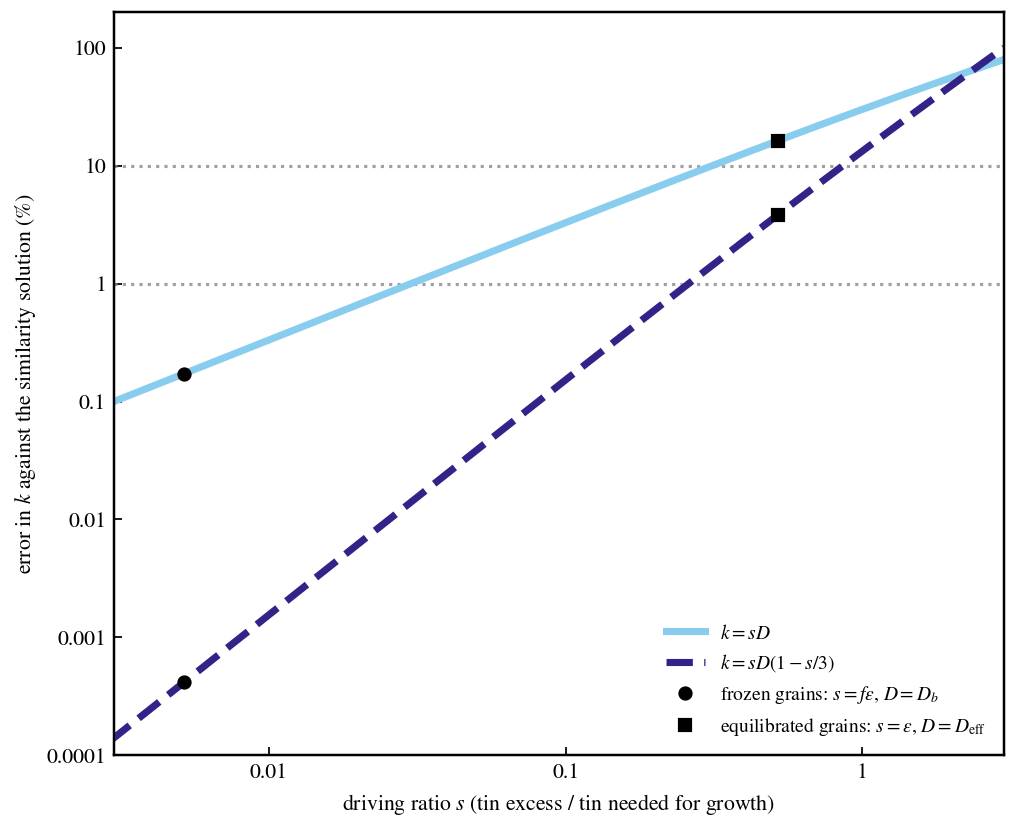

The marked points belong to a model layer of Nb₃Sn growing between bronze and niobium at 973 K, fed by tin moving along grain boundaries. Its thickness $h$ after time $t$ follows $h^2=2kt$. Both lines test a short formula for $k$, with $D$ the diffusivity, against the similarity solution, which also counts the excess tin stored in the thickening layer.

**1. How large may the driving ratio $s$ be if $k=sD$ is to hold within 1%? Within 10%?**

Follow the light blue line to the two dotted lines. It meets them at $s\approx0.03$ and $s\approx0.3$. Below the first value, storage can be ignored for nearly any purpose; below the second, the formula is a fair estimate. If thickness is what you need, the tolerance is kinder: since $h\propto\sqrt{k}$, a 10% error in $k$ is only about 5% in $h$.

**2. How much further does the factor $(1-s/3)$ take you, and what sets the new limit?**

Compare the slopes at small $s$. Over one decade in $s$, the light line climbs one decade and the dashed line two. The correction has removed the error linear in $s$, leaving one that grows as $cs^2$.

The figure also supplies $c$. At $s=0.1$ the dashed line stands near 0.15%, so $c\approx0.0015/0.01=0.15$. An error of 1% should then be reached at $s\approx\sqrt{0.01/0.15}\approx0.26$, which is where the dashed line meets the lower dotted line. The 10% limit lies a little short of $s=1$. The correction therefore extends the 1% range almost ninefold, but the 10% range only about threefold: the steeper error catches up.

**3. Near the right edge the lines cross. Do the two formulas then predict the same $k$?**

No. The vertical axis shows the size of the error, without its sign. Neglecting storage makes growth too fast, so $k=sD$ is too high. The corrected formula subtracts too much and is too low. Their ratio is

$$\frac{sD}{sD(1-s/3)}=\frac{3}{3-s}.$$

Put in the value of $s$ at the crossing and the predictions differ by a factor of between four and five. Equal errors of opposite sign also mean that the mean of the two formulas, $sD(1-s/6)$, is exact at that one point. Further on, the corrected formula gives $k=0$ at $s=3$, which is why the dashed line reaches 100% there.

**4. The circles and squares describe the same boundaries and face compositions. If the grains are only partly filled with tin, should you apply the correction?**

Let $\varepsilon$ be the excess of the tin-to-niobium ratio at the bronze face over that at the growing face, divided by the latter. Let $f$ be the area fraction of the boundaries. Equilibrated grains store tin throughout the layer, so $s=\varepsilon$ and $D=D_{\rm eff}$, the area-averaged diffusivity. Frozen grains leave storage to the boundaries alone, so $s=f\varepsilon$ and $D=D_b$, the boundary diffusivity. The two-decade shift from square to circle is the factor $f\approx0.01$.

Yet $sD$ is practically the same in both limits, because the lattice carries almost no flux and $D_{\rm eff}\approx fD_b$. The simple formula needs no decision about the grains; the correction does.

For this model, a calculation that follows the gradual filling gives $h=3.955\ \mu$m after 100 h, while $k=sD$ gives $4.043\ \mu$m. Expressed as $h^2/2t$, the simple formula is too high by

$$\left(\frac{4.043}{3.955}\right)^2-1\approx4.5\%,$$

which falls between the upper circle and the upper square. Inserting the full correction, with $s=\varepsilon=0.5185$, multiplies the estimate by 0.827 and gives $1.045\times0.827\approx0.864$ of the calculated value: nearly 14% too low.

So the dashed line's wider range is available only when the storage is known. For these partly filled grains, the uncorrected formula is the better one, even though $\varepsilon$ lies beyond its 10% limit for equilibrated grains.